**The result.** Laser pulses release a polymer layer, here a model system, from a transparent carrier. Each pulse has fluence $F(r)=F_0e^{-2r^2/w^2}$, so $w$ is the $1/e^2$ radius. A point debonds when a single pulse brings it at least the local threshold $F_{th}$; separate pulses do not add up. On a large square grid, edges left out, complete debonding takes the least energy per area at $F_0=eF_{th}$. The pitch is then $p=w$ and the mean dose is $H=\pi eF_{th}/2$, or 4.27 $F_{th}$.

**"Complete": which point decides?** Integrating the fluence gives the pulse energy $E=\pi w^2F_0/2$. Setting $F(r)=F_{th}$ gives the diameter $D$ of the debonded disc:

$$D^2=2w^2\ln\frac{E}{E_{th}},\qquad E_{th}=\frac{\pi w^2F_{th}}{2}.$$

The point farthest from the pulse centres is the middle of a grid cell, at distance $p/\sqrt2$. Coverage therefore requires $D/2\ge p/\sqrt2$, or $p^2\le w^2\ln(E/E_{th})$.

**"Least": per area, not per pulse.** At the widest allowed pitch, with $s=\ln(E/E_{th})>0$,

$$H=\frac{E}{p^2}=\frac{\pi F_{th}}{2}\,\frac{e^s}{s},\qquad \frac{d}{ds}\frac{e^s}{s}=\frac{(s-1)e^s}{s^2}.$$

The derivative changes from negative to positive at $s=1$, which is the minimum. A weaker pulse, with $s\to0$, makes the dose diverge because the pitch shrinks to zero. At the minimum $E_*=eE_{th}$ and $p_*=w$.

The plot below shows the mean dose, in units of $F_{th}$, against the pulse energy, with the pitch always at the widest value that still gives complete coverage. The minimum is lopsided: half the optimal pulse energy raises the dose by 63 %, twice that energy by only 18 %.

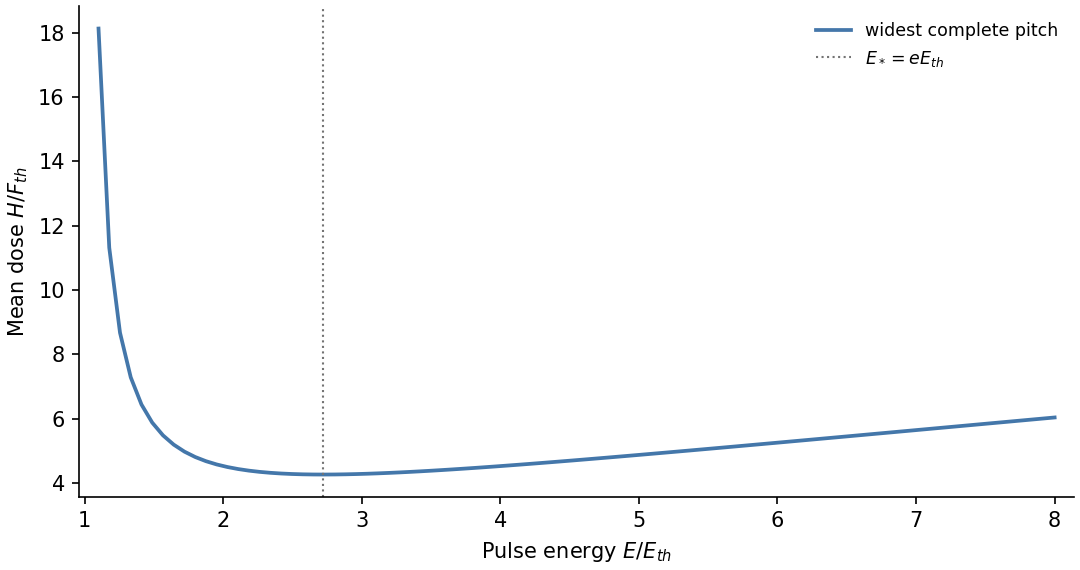

**Exercise: find the plan from single discs.** These readings are made up for the exercise and rounded. Each disc comes from one pulse on fresh polymer.

| Pulse energy (mJ) | Disc diameter (µm) |
|---|---|
| 0.10 | 151 |
| 0.15 | 233 |
| 0.20 | 281 |
| 0.30 | 331 |
| 0.40 | 367 |

Diameter errors are independent, with standard deviation $\sigma_D$ = 2 µm, rounding included. The energy readings share one unknown scale factor, with relative standard deviation 3 %, and have no other error. Infer $w$, $F_{th}$ and the cheapest complete plan.

**Solution: a straight line holds both parameters.** Let $x_i=\ln(E_i/1\,\text{mJ})$, $y_i=D_i^2$, $u_i=x_i-\bar x$ and $S=\sum u_i^2$, with $n=5$. The unweighted least-squares line has slope $b=\sum u_iy_i/S$. Its slope gives $w$ and its zero gives $E_{th}$:

$$w=\sqrt{b/2},\qquad \ln\frac{E_{th}}{1\,\text{mJ}}=\bar x-\frac{\bar y}{b}.$$

The estimates are $w$ = 201 µm and $E_{th}$ = 0.0757 mJ, hence $F_{th}=2E_{th}/(\pi w^2)$ = 120 mJ/cm². The plan is a pitch of 201 µm, a pulse energy of 0.206 mJ and a dose of 512 mJ/cm².

**How diameter errors travel.** To first order $\delta y_i=2D_i\,\delta D_i$. Differentiating the estimates gives

$$\delta\ln w=\sum_i\frac{u_iD_i}{bS}\,\delta D_i,$$

$$\delta\ln E_{th}=\sum_i\frac{2D_i}{b}\left[-\frac1n+\frac{\bar y}{b}\frac{u_i}{S}\right]\delta D_i.$$

Since $H=eE_{th}/w^2$, subtract twice the first from the second:

$$\delta\ln H=\sum_i\frac{2D_i}{b}\left[-\frac1n+\left(\frac{\bar y}{b}-1\right)\frac{u_i}{S}\right]\delta D_i.$$

For independent errors, each relative standard deviation is $\sigma_D$ times the root of the summed squared coefficients. $F_{th}$ is proportional to $H$ and shares its relative error.

**Why the dose is better known than the threshold energy.** Errors in $E_{th}$ and $w^2$ partly cancel in their ratio. The factor $\bar y/b-1$ equals $\bar x-\ln(E_*/1\,\text{mJ})$, so the slope error drops out of $H$ when the geometric mean of the test energies is $E_*$. Here that mean is 0.205 mJ.

**What the energy scale does.** A common factor shifts every $x_i$ equally. It leaves $b$ and $w$ alone and multiplies $E_{th}$, $F_{th}$ and $H$. Its relative variance adds to theirs:

| Quantity | From diameters (%) | With energy scale (%) |
|---|---|---|
| $w$, $p_*$ | 0.63 | 0.63 |
| $E_{th}$, $E_*$ | 1.1 | 3.2 |
| $F_{th}$, $H$ | 0.63 | 3.1 |

**The optimum has no reserve.** Run the plan with pitch $\hat w$ and energy $e^{1+g}\hat E_{th}$, where hats mark estimates and $g$ is a margin. With $\delta=\ln(\hat E_{th}/E_{th})$ and $\eta=\ln(\hat w/w)$, coverage requires

$$e^{2\eta}\le1+g+\delta,\quad\text{to first order}\quad g+\delta-2\eta\ge0.$$

The combination $\delta-2\eta$ is the error of $\ln\hat H$. With $g=0$, a dose estimated too low leaves gaps at the cell centres. If the same meter sets the production pulses, its scale factor cancels in $E/E_{th}$, and the diameter errors alone matter.

For normally distributed errors, $g=2\sigma_{\ln H}$, with $\sigma_{\ln H}$ taken from the diameters, gives complete coverage with probability 97.7 % to first order. The pulse energy becomes 0.208 mJ at unchanged pitch, and the dose rises by 1.3 %.